# Collective creep on a twin plane: exponent and decay law

## Statement and conventions

I take one vortex running along $z$ inside a twin plane, the $(x,z)$ plane. Its displacement $u(z)$ is along $x$. A current density $J$ crosses the plane along $y$ and pushes the line along $x$ with force per length $f=J\Phi_0$, where $\Phi_0$ is the flux quantum. To keep the dimension visible I write the steps for an elastic object of internal dimension $D$ with $f\propto J$ a force per internal volume, and set $D=1$ for the line.

The roughness exponent $\zeta$ is defined by $u(L)\sim L^{\zeta}$, where $u(L)$ is the typical relative displacement over a length $L$. I use

$$\theta=D-2+2\zeta,\qquad \mu=\frac{\theta}{2-\zeta},\qquad \theta>0,\quad 0\le\zeta<2 .$$

The critical current density is $J_c$, the collective pinning length is $L_c$, and $k$ is Boltzmann's constant. The energy $U_c$ is defined by the slope of the barrier at $J_c$, $U_c=-dU/d\ln J$. The creep rate is $S=-d\ln J/d\ln t$. The claim is

$$U(J)=\frac{U_c}{\mu}\left[\left(\frac{J_c}{J}\right)^{\mu}-1\right],\qquad
J(t)=J_c\left[1+\frac{\mu kT}{U_c}\ln\frac{t}{t_0}\right]^{-1/\mu},$$

$$S=\frac{kT}{U_c+\mu kT\ln(t/t_0)} .$$

For $J\ll J_c$ the barrier grows as $(U_c/\mu)(J_c/J)^{\mu}$. On the twin plane $\zeta=2/3$ and $\mu=1/4$.

**Input on the disorder.** The line has tension $\varepsilon$ and sees a Gaussian potential $V(u,z)$ with $\langle VV'\rangle=\Delta\,\delta(u-u')\,\delta(z-z')$. Its partition function $Z(u,z)$, with the end held at $u$, obeys

$$\partial_z Z=\frac{kT}{2\varepsilon}\,\partial_u^2Z-\frac{V}{kT}Z .$$

With $Z=e^{-F/kT}$ this becomes, up to an additive constant in $V$,

$$\partial_zF=\frac{kT}{2\varepsilon}\,\partial_u^2F-\frac{1}{2\varepsilon}(\partial_uF)^2+V .$$

This is the Kardar-Parisi-Zhang (KPZ) equation. In one transverse dimension with white noise its stationary measure is Brownian in $u$, a known theorem:

$$\langle[F(u)-F(0)]^2\rangle=A|u|,\qquad A=\frac{\Delta\varepsilon}{kT}.$$

Both routes take $\zeta$ from this measure, one by a balance of energies and the other by a rescaling.

## Route 1: saddle point of a nucleus, then the rate equation

**Roughness.** A line of length $L$ that shifts its end by $u$ pays $\varepsilon u^2/(2L)$ and can gain about $(Au)^{1/2}$ from the landscape. Setting the two equal gives

$$u=\left(\frac{2A^{1/2}L}{\varepsilon}\right)^{2/3},$$

so $\zeta=2/3$.

**Energy of a nucleus.** To move forward, a segment of size $L$ jumps to a neighbouring metastable state at distance $u(L)=u_c(L/L_c)^{\zeta}$. I assume that the barrier between the two states scales with $L$ as the elastic energy does. With $c$ the elastic constant ($c=\varepsilon$ for the line) and shape factors absorbed in $c$ and $f$,

$$E(L)=c\,u(L)^2L^{D-2}-f\,u(L)L^{D}.$$

The first term goes as $L^{\theta}$ and the second as $L^{D+\zeta}$. I set $\lambda=L/L_c$ and $E_0=c\,u_c^2L_c^{D-2}$, and I define $J_c$ as the current density at which the critical nucleus has shrunk to $L_c$. That condition reads $f_cu_cL_c^D=E_0\,\theta/(D+\zeta)$, so

$$E(\lambda)=E_0\left[\lambda^{\theta}-\frac{\theta}{D+\zeta}\,\frac{J}{J_c}\,\lambda^{D+\zeta}\right].$$

**Saddle.** The derivative vanishes when $\lambda^{D+\zeta-\theta}=J_c/J$. Since $D+\zeta-\theta=2-\zeta$,

$$\lambda_*=\left(\frac{J_c}{J}\right)^{1/(2-\zeta)} .$$

There $\lambda^2E''=-E_0\,\theta(2-\zeta)\lambda_*^{\theta}<0$, so the energy is a maximum along the size coordinate: smaller nuclei shrink and larger ones grow. At the maximum the work term equals $\theta/(D+\zeta)$ times the elastic term, and

$$E_*=E_0\,\frac{2-\zeta}{D+\zeta}\left(\frac{J_c}{J}\right)^{\theta/(2-\zeta)} .$$

This is the exponent $\mu=(D-2+2\zeta)/(2-\zeta)$. For the line on the twin plane $\theta=1/3$, $2-\zeta=4/3$, and $\mu=1/4$.

**Joining to $J_c$.** The scaling energy $E_*$ stays finite at $J_c$, whereas the barrier has to vanish there. I assume that lengths below $L_c$ shift the barrier by a constant independent of $J$. Then $U(J)=E_*(J)-E_*(J_c)$. Its slope at $J_c$ gives $U_c=\mu E_*(J_c)$, and

$$U=\frac{U_c}{\mu}\left[\left(\frac{J_c}{J}\right)^{\mu}-1\right],\qquad -\frac{dU}{d\ln J}=U_c+\mu U .$$

**Decay.** Let the current flow in a closed loop where flux moves through forward hops of identical, independent vortices on such planes. I take the voltage proportional to $J e^{-U/kT}$. Induction then gives, with a constant time $\tau$,

$$\frac{dJ}{dt}=-\frac{J}{\tau}\,e^{-U(J)/kT},\qquad J(0)=J_c .$$

I write $a=U_c/kT$ and $y=U/kT$. The slope relation says $d\ln J=-dy/(a+\mu y)$, hence $dt=\tau e^{y}dy/(a+\mu y)$. Integrating from $y=0$ and measuring the integration variable back from the end point,

$$t=\tau e^{y}\,\mathcal I(y),\qquad \mathcal I(y)=\int_0^{y}\frac{e^{-s}\,ds}{a+\mu y-\mu s}.$$

The creep rate follows directly from the rate equation:

$$S=-t\,\frac{d\ln J}{dt}=\frac{t}{\tau}e^{-y}=\mathcal I(y).$$

Now I let $a\to\infty$ at fixed $x=y/a>0$, that is, $kT\ll U_c$ with $U/U_c$ held fixed. The integrand of $(a+\mu y)\mathcal I$ is at most $(1+\mu x)e^{-s}$ and tends to $e^{-s}$ at each $s$. By dominated convergence,

$$(a+\mu y)\,\mathcal I\to1 .$$

With $t_0=\tau/a=\tau kT/U_c$ the time satisfies

$$\ln\frac{t}{t_0}=y+\ln(a\mathcal I),\qquad \ln(a\mathcal I)\to-\ln(1+\mu x).$$

The last logarithm stays bounded while $y$ grows in proportion to $a$. To leading order, therefore, $U(J(t))=kT\ln(t/t_0)$ and

$$S=\frac{1}{a+\mu\ln(t/t_0)}=\frac{kT}{U_c+\mu kT\ln(t/t_0)} .$$

Putting $U=kT\ln(t/t_0)$ into the barrier and solving for $J$ gives the stated $J(t)$.

## Route 2: rescaling flow and a ladder of barriers

Here I use neither a nucleus energy nor a rate equation. I follow the Hamiltonian under coarse graining and read the decay from the flow.

**Elastic constant.** Let

$$H=\int d^Dz\left[\frac c2(\nabla u)^2+V(u,z)-fu\right],$$

with disorder uncorrelated between different $z$ and with a correlator that depends on $u-u'$. At $f=0$ I add a uniform tilting field, $-\int \mathbf h\cdot\nabla u$, and substitute $u=u'+\mathbf h\cdot\mathbf z/c$. The field leaves behind the constant $-h^2/(2c)$ per volume and a shifted potential with the same statistics. The disorder-averaged response to tilt is thus $1/c$, as without disorder, and $c$ does not change under coarse graining.

**Rescaling.** I integrate out modes shorter than $bL_c$ and set $z=bz'$, $u=b^{\zeta}u'$. The elastic term acquires the factor $b^{D-2+2\zeta}=b^{\theta}$. Taking this factor out of the whole Hamiltonian leaves the same $c$ and

$$f'=b^{D+\zeta-\theta}f=b^{2-\zeta}f,\qquad T'=b^{-\theta}T .$$

I assume a fixed point: with the right $\zeta$ the rescaled potential has statistics independent of $b$. Because $\theta>0$, the rescaled temperature falls along the flow, and I treat the crossing of barriers at each scale as thermally activated.

**Roughness.** On the twin plane the fixed point must preserve the Brownian landscape. With $F=b^{\theta}F'$ and $u=b^{\zeta}u'$ its strength changes to $A'=b^{\zeta-2\theta}A$. Stationarity requires $\zeta=2\theta$. With $\theta=2\zeta-1$ for $D=1$ this gives $\zeta=2/3$ and $\theta=1/3$.

**Barrier from all scales.** Let $\ell=\ln b$. By definition of $L_c$ there is no metastability below $\ell=0$. I assume that successive shells contribute additively to the barrier. In rescaled units each shell poses the same problem, with $f'/f_c$ as its parameter, so it adds $K(f'/f_c)\,d\ell$. In original units this is multiplied by $e^{\theta\ell}$. Shells with $f'>f_c$ add nothing, since the force carries them over. With $r=f/f_c=J/J_c$ and $x=re^{(2-\zeta)\ell}$ as integration variable,

$$U=\int_0^{\ell_*}e^{\theta\ell}K\,d\ell
=\frac{r^{-\mu}}{2-\zeta}\int_r^1x^{\mu-1}K(x)\,dx,\qquad e^{(2-\zeta)\ell_*}=\frac1r .$$

For a bounded, non-negative $K$ that is positive on some interval, the integral tends to a finite positive number as $r\to0$. The exponent $\mu=\theta/(2-\zeta)$ is therefore independent of the shape of $K$.

The interpolation formula corresponds to the simplest shape, a constant $K$ up to $f'=f_c$. Then

$$U=\frac{K}{\theta}\left(e^{\theta\ell_*}-1\right)=\frac{K}{\theta}\left[\left(\frac{J_c}{J}\right)^{\mu}-1\right].$$

The slope at $J_c$ is $U_c=K/(2-\zeta)$, so $K/\theta=U_c/\mu$, and the barrier of Route 1 returns.

**Creep rate from the flow.** A barrier $U$ is crossed after the Arrhenius time $t=t_0e^{U/kT}$. I assume that at time $t$ the object has relaxed up to the scale $\ell$ whose accumulated barrier has this crossing time, and that the remaining current is the one for which the ladder ends at this $\ell$. Both current and time are then functions of $\ell$:

$$\frac{d\ln J}{d\ell}=-(2-\zeta),\qquad \frac{d\ln t}{d\ell}=\frac{K}{kT}e^{\theta\ell}.$$

Their ratio gives

$$S=\frac{(2-\zeta)kT}{K e^{\theta\ell}} .$$

The accumulated barrier gives $Ke^{\theta\ell}=K+\theta U=K+\theta kT\ln(t/t_0)$. Dividing numerator and denominator by $2-\zeta$,

$$S=\frac{kT}{U_c+\mu kT\ln(t/t_0)} .$$

Integrating $-S$ over $\ln t$ from $t_0$, where $J=J_c$, gives the stated $J(t)$ again.

## A model line and other classes

For a model twin plane I take $T=$ 40 K and a waiting time of 3600 s, with assumed parameters $U_c=$ 35 meV and $t_0=$ 10⁻⁸ s. Then $U_c/kT=$ 10.2 and $\ln(t/t_0)=$ 26.6. With $\mu=1/4$ the decay law gives $J/J_c=$ 0.133, a critical nucleus of length $L/L_c=$ 4.53, and $S=$ 0.0595.

I also solve the rate equation of Route 1 for the same $t$, with $\tau=t_0U_c/kT$. It gives $S=$ 0.0600, so the ratio of this value to the formula is 1.008. The difference comes from the finite $kT/U_c$.

The exponent formula takes other classes through their $(D,\zeta)$. The roughness values for the line in bulk and for the Bragg glass are inputs here; $\zeta=0$ stands for logarithmic roughness. The last column uses the same model $U_c$, $t_0$, $T$ and $t$ in every row.

| Object | $D$ | $\zeta$ | $\theta$ | $\mu$ | $S$ |
|---|---|---|---|---|---|
| line in bulk | 1 | 3/5 | 1/5 | 1/7 | 0.0717 |
| line in a twin plane | 1 | 2/3 | 1/3 | 1/4 | 0.0595 |
| Bragg glass | 3 | 0 | 1 | 1/2 | 0.0426 |

At equal $U_c$, $t_0$, $T$ and $t>t_0$, a larger $\mu$ gives a smaller $S$, because $\mu$ enters the denominator with a positive factor.

Two limits check the form. For $\mu\to0$ at fixed $U_c$ the barrier becomes $U_c\ln(J_c/J)$, and $S=kT/U_c$ no longer depends on time. For $\mu kT\ln(t/t_0)\gg U_c$ the rate tends to $1/[\mu\ln(t/t_0)]$, and both $U_c$ and $T$ drop out apart from their effect on $t_0$.

The creep rate $S$ from the formula is plotted against the waiting time $t$ for the three classes of the table, with $T=$ 40 K, $U_c=$ 35 meV and $t_0=$ 10⁻⁸ s held fixed. All three curves lie below the constant value $kT/U_c$ of the limit $\mu\to0$ and fall with time. The curves spread apart as $t$ grows, with the lowest rate for the largest $\mu$.

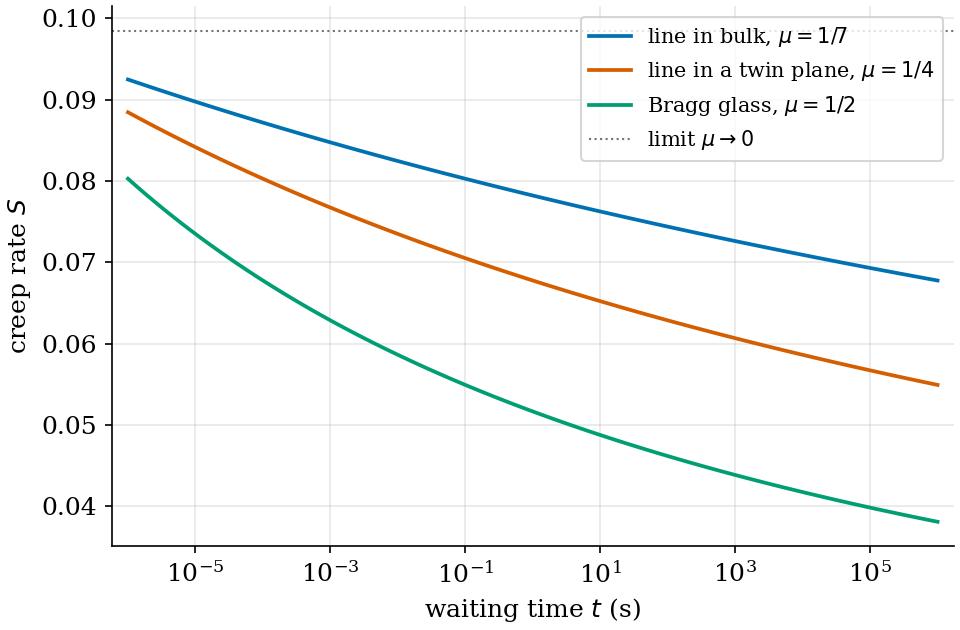

## What each route assumes

**Shared premises.** Both routes use a local elastic energy with constant $c$, a force proportional to $J$, $\theta>0$ and $\zeta<2$. For the twin plane both take the Brownian landscape of the KPZ equation, which rests on Gaussian disorder uncorrelated along the line and across it. The vortex stays in the plane and does not interact with other vortices.

**Route 1.**
- One length describes the nucleus, and its barrier scales as its elastic energy.
- Lengths below $L_c$ shift the barrier by a constant independent of $J$. This fixes the interpolation between $J_c$ and small $J$; the exponent does not need it.
- The current is uniform and decays through forward hops, with a voltage proportional to $Je^{-U/kT}$ and a constant $\tau$.
- The rate formula is the leading term for $kT/U_c\to0$ at fixed $U/U_c>0$.

**Route 2.**
- The coarse-grained disorder reaches a fixed point, and its correlator depends on $u-u'$, which protects $c$.
- Barriers of successive shells add. A bounded shell function $K$ suffices for the exponent; a constant $K$ with a sharp end at $f'=f_c$ gives the interpolation formula.
- Relaxation proceeds up the ladder of scales with an Arrhenius time and a constant $t_0$. The relation $U(J(t))=kT\ln(t/t_0)$ is a premise here, whereas Route 1 derives it from the rate equation.